## Weighted ensemble merging and the Hill relation at a Ag(111) step edge

I model an adatom crossing a step edge on Ag(111) as a three-state Markov chain: upper terrace $A$, edge site $E$, lower terrace $B$. Per step of length $\tau$, the hop probabilities are $p$ for $A\to E$, $q$ for $E\to A$ and $r$ for $E\to B$; otherwise the adatom stays. All three are positive, with $p\le 1$ and $q+r\le 1$. A walker entering $B$ is counted and put back in $A$ within the same step. The total weight is 1.

My assumed parameters are $p=$ 0.02, $q=$ 0.3, $r=$ 0.001 and $\tau=$ 1 ns.

Balance at the edge, $\pi_A p=\pi_E(q+r)$, gives the steady weights

$$\pi_A=\frac{q+r}{p+q+r},\qquad \pi_E=\frac{p}{p+q+r}.$$

I start with one walker in $A$ of weight $\pi_A$ and one in $E$ of weight $\pi_E$. I merge them, split the survivor into two equal copies, and average the flux into $B$ during the next step over many such trials.

### Attempt (wrong)

The survivor carries weight $\pi_A+\pi_E=1$. I choose it by a fair coin, so the mean weight in $E$ is $1/2$. Splitting leaves this unchanged, hence

$$J_{\rm wrong}=\frac{r}{2\tau},\qquad T_{\rm wrong}=\frac1{J_{\rm wrong}}=\frac{2\tau}{r}.$$

This gives a mean first-passage time (MFPT) of 2000 ns.

### Symptom

$T_{\rm wrong}$ does not contain $p$. Yet the adatom must first reach $E$, which takes $\tau/p$ on average, so the MFPT must diverge as $p\to0$. Also, merging alone has moved the mean edge weight from 0.0623 to $1/2$, although no time has passed. The total weight is still 1, so checking that sum does not reveal the fault.

### Faulty line

"I choose it by a fair coin." Let $f(x)$ be the mean of any later observable for a walker now at $x$. For weights $w_1,w_2$, the coin shifts the mean weighted sum by

$$\frac{(w_1+w_2)(f_1+f_2)}2-(w_1f_1+w_2f_2)=\frac{(w_2-w_1)(f_1-f_2)}2 .$$

This vanishes for every $f$ only if the weights are equal or the walkers share a state.

### Mended derivation

I keep walker $i$ with probability $w_i/(w_1+w_2)$ and give it weight $w_1+w_2$:

$$\sum_{i=1}^{2}\frac{w_i}{w_1+w_2}(w_1+w_2)f_i=w_1f_1+w_2f_2 .$$

Splitting weight $w$ into $m$ copies gives $m(w/m)f=wf$. Both moves therefore preserve the expectation of every weighted sum. The mean edge weight stays $\pi_E$, and

$$J=\frac{\pi_E r}{\tau}=\frac{pr}{(p+q+r)\tau}.$$

For the MFPTs $T_A,T_E$ to $B$, I condition on the first step:

$$pT_A=\tau+pT_E,\qquad (q+r)T_E=\tau+qT_A .$$

Eliminating $T_E$ gives

$$T_A=\frac{(p+q+r)\tau}{pr}=\frac1J ,$$

which is the Hill relation for this chain with recycling into $A$. As $p\to0$, $T_A$ diverges, as required.

### Size of the error

The model's MFPT is 1.605 × 10⁴ ns, against 2000 ns from the coin. The wrong time is too short by the factor

$$\frac{T_A}{T_{\rm wrong}}=\frac{p+q+r}{2p}=\frac1{2\pi_E},$$

here 8.03.

The correct MFPT $T_A$ is compared with the coin's $T_{\rm wrong}$ as $p$ varies, with $q=$ 0.3, $r=$ 0.001 and $\tau=$ 1 ns held fixed. Towards small $p$, $T_A$ climbs while $T_{\rm wrong}$ stays flat. The two cross at $p=q+r=$ 0.301, where the two starting weights are equal; above this $p$ the coin gives too long a time.

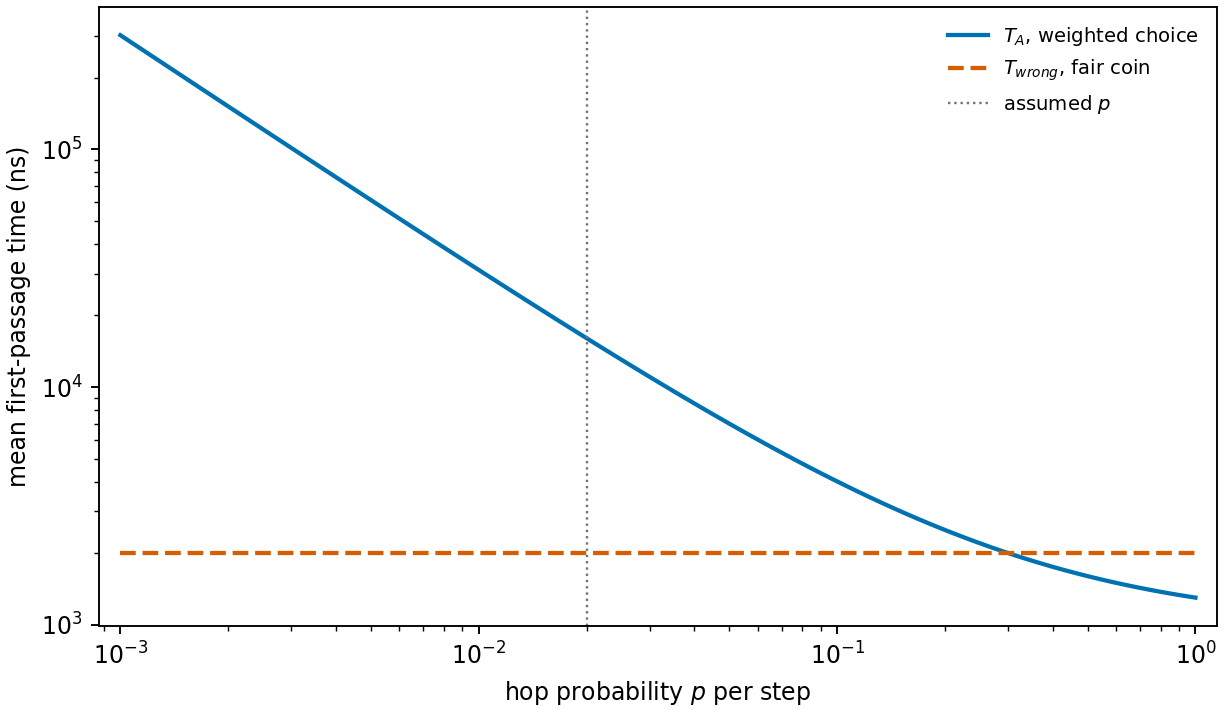

